# Boundary slopes in a diagram with two gas potentials

A predominance diagram assigns to each pair of partial pressures of two gases, X₂ and Y₂, the condensed phase of a metal M that is stable under them. We derive its boundaries by minimising the Gibbs energy and show that their directions are fixed by the formulas of the phases.

## Premises and conventions

1. The temperature $T$ and the total pressure $P$ are fixed. We take $P$ equal to the standard pressure, $p^\circ = 1$ bar.
2. The gas is an ideal mixture of X₂, Y₂, other molecules formed from X and Y, and an inert carrier. The reactive molecules are in chemical equilibrium with one another. The carrier makes up the balance of the pressure, so that $p_{\mathrm{X_2}}$ and $p_{\mathrm{Y_2}}$ can be varied independently at fixed $P$.
3. The gas is a reservoir: exchanging atoms with the condensed phases does not change its chemical potentials.
4. Each condensed phase contains M and is pure, with a fixed composition. It is a bulk phase, without surface, interface or strain energy. By premise 1 its molar Gibbs energy equals the standard value $g_i^\circ(T)$.
5. A fixed amount $n$ of M resides in the condensed phases and is free to redistribute among them.

Formulas are written per atom of M. Phase $i$ is $\mathrm{MX}_{a_i}\mathrm{Y}_{b_i}$, and its molar quantities refer to one mole of M. Thus $\mathrm{M_2Y_3}$ counts as $\mathrm{MY}_{3/2}$, and the pure metal has $a_i=b_i=0$.

The coordinates of the diagram are

$$
u=\log_{10}\frac{p_{\mathrm{X_2}}}{p^\circ},\qquad v=\log_{10}\frac{p_{\mathrm{Y_2}}}{p^\circ},
$$

with $u$ plotted vertically and $v$ horizontally. A slope therefore means $du/dv$, and points are written $(v,u)$. With the gas constant $R$ and the abbreviation $\Lambda=RT\ln 10$, the chemical potentials of the two ideal gases are

$$
\mu_{\mathrm{X_2}}=\mu^\circ_{\mathrm{X_2}}+\Lambda u,\qquad \mu_{\mathrm{Y_2}}=\mu^\circ_{\mathrm{Y_2}}+\Lambda v. \tag{1}
$$

Standard Gibbs energies of formation refer to the pure condensed metal and to the ideal diatomic gases at $p^\circ$ and $T$. For phase $i$ we denote this quantity by $G_i$:

$$
G_i=g_i^\circ-g_{\mathrm M}^\circ-\frac{a_i}{2}\mu^\circ_{\mathrm{X_2}}-\frac{b_i}{2}\mu^\circ_{\mathrm{Y_2}}. \tag{2}
$$

## The stability criterion

Start from a reference state in which all of M is pure metal, and convert $n_i$ moles of it into phase $i$. The Gibbs energy of the condensed matter changes by $n_i(g_i^\circ-g_{\mathrm M}^\circ)$. The reservoir gives up $n_ia_i$ moles of X atoms and $n_ib_i$ moles of Y atoms. Because the gas is in internal equilibrium, an X atom has the chemical potential $\mu_{\mathrm{X_2}}/2$ whichever molecule supplies it, and a Y atom has $\mu_{\mathrm{Y_2}}/2$. Adding the changes of the condensed matter and the reservoir for all phases gives

$$
G_{\mathrm{tot}}-G_{\mathrm{ref}}=\sum_i n_i\,\omega_i,\qquad
\omega_i=g_i^\circ-g_{\mathrm M}^\circ-\frac{a_i}{2}\mu_{\mathrm{X_2}}-\frac{b_i}{2}\mu_{\mathrm{Y_2}}.
$$

The sum includes the unconverted metal, for which $\omega=0$. Substitution of Eqs. (1) and (2) yields

$$
\omega_i(u,v)=G_i-\frac{\Lambda}{2}\,(a_iu+b_iv). \tag{3}
$$

Each phase is thus represented by a plane over the diagram. Its height at the origin is the formation energy, and its tilt is set by the composition.

At fixed $T$ and $P$, equilibrium minimises $G_{\mathrm{tot}}$ subject to $n_i\ge 0$ and $\sum_i n_i=n$. If $\omega_{\min}$ is the lowest of the $\omega_i$ at the point considered, then

$$
\sum_i n_i\omega_i=n\,\omega_{\min}+\sum_i n_i(\omega_i-\omega_{\min}).
$$

No term of the last sum is negative, so the minimum is reached when every term vanishes. A phase with $\omega_i>\omega_{\min}$ must therefore be absent. Two phases can coexist if and only if their values of $\omega$ are equal and no other phase has a lower one.

## The coexistence line

Let phase 1 be $\mathrm{MX}_a\mathrm{Y}_b$ and phase 2 be $\mathrm{MX}_c\mathrm{Y}_d$. Both contain one atom of M, so the reaction between them is balanced by the two gases:

$$
\mathrm{MX}_a\mathrm{Y}_b+\frac{c-a}{2}\,\mathrm{X_2}+\frac{d-b}{2}\,\mathrm{Y_2}\rightleftharpoons \mathrm{MX}_c\mathrm{Y}_d .
$$

A negative coefficient means that the gas is released. The standard Gibbs energy of this reaction is $\Delta G^\circ=G_2-G_1$, and by Eq. (3) its Gibbs energy at the actual pressures is

$$
\omega_2-\omega_1=\Delta G^\circ-\frac{\Lambda}{2}\big[(c-a)\,u+(d-b)\,v\big]. \tag{4}
$$

Setting this difference to zero gives the coexistence condition

$$
(c-a)\,u+(d-b)\,v=\frac{2\,\Delta G^\circ}{\Lambda}. \tag{5}
$$

The coefficients on the left are constants by premise 4, and the right side is constant at fixed $T$. For two different compositions, Eq. (5) is therefore a straight line. If $c\ne a$, it can be solved for $u$:

$$
u=\frac{2\,\Delta G^\circ}{(c-a)\,\Lambda}-\frac{d-b}{c-a}\,v. \tag{6}
$$

Differentiation gives the slope,

$$
\boxed{\;\frac{d\log_{10}(p_{\mathrm{X_2}}/p^\circ)}{d\log_{10}(p_{\mathrm{Y_2}}/p^\circ)}=-\frac{d-b}{c-a}\;} \tag{7}
$$

The formation energies and the temperature enter the intercept of Eq. (6) and are absent from Eq. (7). Changing them moves the line parallel to itself. The slope is positive when $c-a$ and $d-b$ have opposite signs, so that one nonmetal replaces the other. It is negative when both are taken up or both are released.

There are three special cases.

- **Equal Y contents**, $d=b$ and $c\ne a$. The reaction involves no Y₂, and the line is horizontal, at $u=2\Delta G^\circ/[(c-a)\Lambda]$.
- **Equal X contents**, $c=a$ and $d\ne b$. The reaction involves no X₂. Equation (7) does not apply, but Eq. (5) gives a vertical line at $v=2\Delta G^\circ/[(d-b)\Lambda]$.
- **Equal compositions**, $c=a$ and $d=b$. Equation (4) reduces to the constant $\Delta G^\circ$. Unless this vanishes, the same polymorph is the lower one throughout the diagram, and there is no line.

For formulas with several metal atoms, $\mathrm{M}_m\mathrm{X}_\alpha\mathrm{Y}_\beta$ and $\mathrm{M}_k\mathrm{X}_\gamma\mathrm{Y}_\delta$, the contents are $a=\alpha/m$, $b=\beta/m$, $c=\gamma/k$ and $d=\delta/k$. The slope then reads $-(m\delta-k\beta)/(m\gamma-k\alpha)$.

### The role of fixed composition

The Gibbs–Duhem relation shows which premise makes the line straight. Applied to each phase at fixed $T$ and $P$, per mole of M, it gives

$$
\mathrm d\mu_{\mathrm M}+\frac a2\,\mathrm d\mu_{\mathrm{X_2}}+\frac b2\,\mathrm d\mu_{\mathrm{Y_2}}=0,\qquad
\mathrm d\mu_{\mathrm M}+\frac c2\,\mathrm d\mu_{\mathrm{X_2}}+\frac d2\,\mathrm d\mu_{\mathrm{Y_2}}=0 .
$$

Along a coexistence line the two phases share all three chemical potentials. Subtraction eliminates $\mathrm d\mu_{\mathrm M}$, and Eq. (1) turns the remainder into $(c-a)\,\mathrm du+(d-b)\,\mathrm dv=0$, which is Eq. (7) again. This argument does not require the contents to be constant. For phases of variable composition, Eq. (7) thus gives the local slope in terms of the coexisting compositions, and premise 4 makes that slope the same all along the line.

## From lines to fields

By Eq. (4), $\omega_2-\omega_1$ decreases in the direction $(d-b,\;c-a)$ of the $(v,u)$ plane. Phase 2 is the lower of the two on the side of the line toward which this vector points. In particular, raising one partial pressure while holding the other fixed favours the phase richer in that nonmetal.

The field of phase $i$ is the set of points at which $\omega_i\le\omega_j$ for every $j$. It is an intersection of half-planes and hence a convex polygon, which may be unbounded or empty. A coexistence line is a boundary of the diagram along the part where no third phase lies lower.

Consider a third phase $\mathrm{MX}_e\mathrm{Y}_f$. Writing Eq. (5) for the pairs 1, 2 and 1, 3 gives two linear equations with determinant

$$
D=(c-a)(f-b)-(e-a)(d-b).
$$

For $D\ne0$, Cramer's rule gives their intersection:

$$
\begin{aligned}
u_*&=\frac{2}{\Lambda D}\big[(f-b)(G_2-G_1)-(d-b)(G_3-G_1)\big],\\
v_*&=\frac{2}{\Lambda D}\big[(c-a)(G_3-G_1)-(e-a)(G_2-G_1)\big].
\end{aligned} \tag{8}
$$

There $\omega_1=\omega_2=\omega_3$, so the line of the pair 2, 3 passes through the same point. It is a triple point of the diagram if no fourth phase lies lower.

The fixed total pressure limits the accessible part of the plane. A gas molecule $\mathrm{X}_r\mathrm{Y}_s$ with standard formation energy $G_{\mathrm g}$ is in equilibrium when its chemical potential equals $(r\mu_{\mathrm{X_2}}+s\mu_{\mathrm{Y_2}})/2$. For an ideal gas this means

$$
\log_{10}\frac{p_{\mathrm g}}{p^\circ}=-\frac{G_{\mathrm g}}{\Lambda}+\frac{r\,u+s\,v}{2}. \tag{9}
$$

A point is accessible if the partial pressures of the reactive gases add up to no more than $P$.

## Illustration: ZnS and ZnO under S₂ and O₂

Take M = Zn, X = S and Y = O at $T$ = 1100 K, where $\Lambda$ = 21.06 kJ/mol. We treat a model system with four condensed phases, Zn, ZnS, ZnO and ZnSO₄, and three reactive gases, S₂, O₂ and SO₂. Its standard formation energies are assumed round values: −160 kJ/mol for ZnS, −240 kJ/mol for ZnO, −550 kJ/mol for ZnSO₄ and −280 kJ/mol for SO₂. The positions of the lines and the pressures below belong to this model, whereas the slopes follow from the chemical formulas.

Equation (5) gives a line for each of the six pairs.

| Phase 1 / phase 2 | $c-a$ | $d-b$ | Slope | Line |
|---|---|---|---|---|
| Zn / ZnS | 1 | 0 | horizontal | $u$ = -15.20 |
| Zn / ZnO | 0 | 1 | vertical | $v$ = -22.79 |
| ZnS / ZnO | −1 | 1 | +1 | $u-v$ = 7.60 |
| ZnS / ZnSO₄ | 0 | 4 | vertical | $v$ = -9.26 |
| ZnO / ZnSO₄ | 1 | 3 | −3 | $u+3v$ = -29.44 |
| Zn / ZnSO₄ | 1 | 4 | −4 | $u+4v$ = -52.23 |

The last line is nowhere a boundary. In the combination $\omega_{\mathrm{ZnS}}+4\omega_{\mathrm{ZnO}}-\omega_{\mathrm{ZnSO_4}}$ the terms in $u$ and $v$ cancel, leaving the negative constant −570 kJ/mol. On that line $\omega_{\mathrm{ZnSO_4}}=\omega_{\mathrm{Zn}}=0$, so at least one of ZnS and ZnO has a negative $\omega$ and lies below both phases.

The sulfide and the oxide are connected by

$$
\mathrm{ZnS}+\tfrac12\,\mathrm{O_2}\rightleftharpoons\mathrm{ZnO}+\tfrac12\,\mathrm{S_2},
$$

with $\Delta G^\circ$ = −80 kJ/mol. One oxygen atom replaces one sulfur atom, and the slope is +1. Coexistence therefore fixes the ratio $p_{\mathrm{S_2}}/p_{\mathrm{O_2}}$, at 3.96 × 10⁷ in the model. ZnS is favoured above the line and ZnO below it.

By Eq. (8), this line meets the metal field at the point A = (-22.79, -15.20) and the sulfate field at B = (-9.26, -1.66). Between these points neither the metal nor the sulfate lies lower. At B, however, Eq. (9) with $r=1$ and $s=2$ requires an SO₂ pressure of 1600 bar, which exceeds $P$. All three reactive partial pressures rise along the line from A to B, so their sum reaches $P$ at a single point, C = (-11.40, -3.80). The accessible ZnS/ZnO boundary is the segment from A to C.

As $v$ increases at $T$ = 1100 K, the plotted boundary is first horizontal (Zn/ZnS), then rises with slope +1 from A to B (ZnS/ZnO), and finally falls with slope −3 (ZnO/ZnSO₄). The vertical line through A separates Zn from ZnO only below A, and the one through B separates ZnS from ZnSO₄ only above B. The pressure limit, on which the reactive partial pressures add up to $P$, cuts the ZnS/ZnO line at C, and all points above this curve are inaccessible.

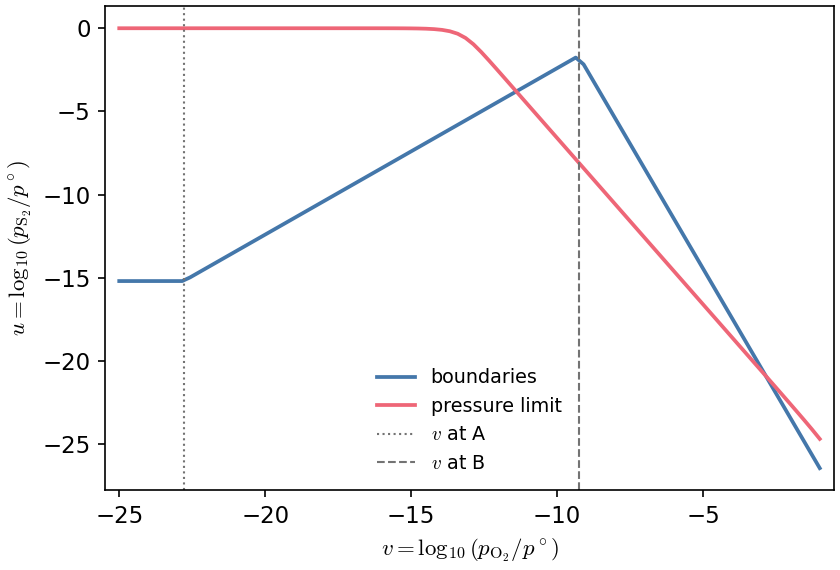

On this segment, at $v$ = −14, the two solids coexist under 3.96 × 10⁻⁷ bar of S₂ and 1.24 × 10⁻⁴ bar of SO₂. Now raise the oxygen pressure by a factor of 100, to $v$ = −12, at unchanged S₂ pressure. Equation (4) gives $\omega_{\mathrm{ZnO}}-\omega_{\mathrm{ZnS}}$ = −21.1 kJ/mol, and ZnO becomes the stable phase. Coexistence is restored at an S₂ pressure of 3.96 × 10⁻⁵ bar, with 0.124 bar of SO₂, still within the accessible segment. The sulfur pressure has had to rise by the same factor as the oxygen pressure, as the slope of +1 requires.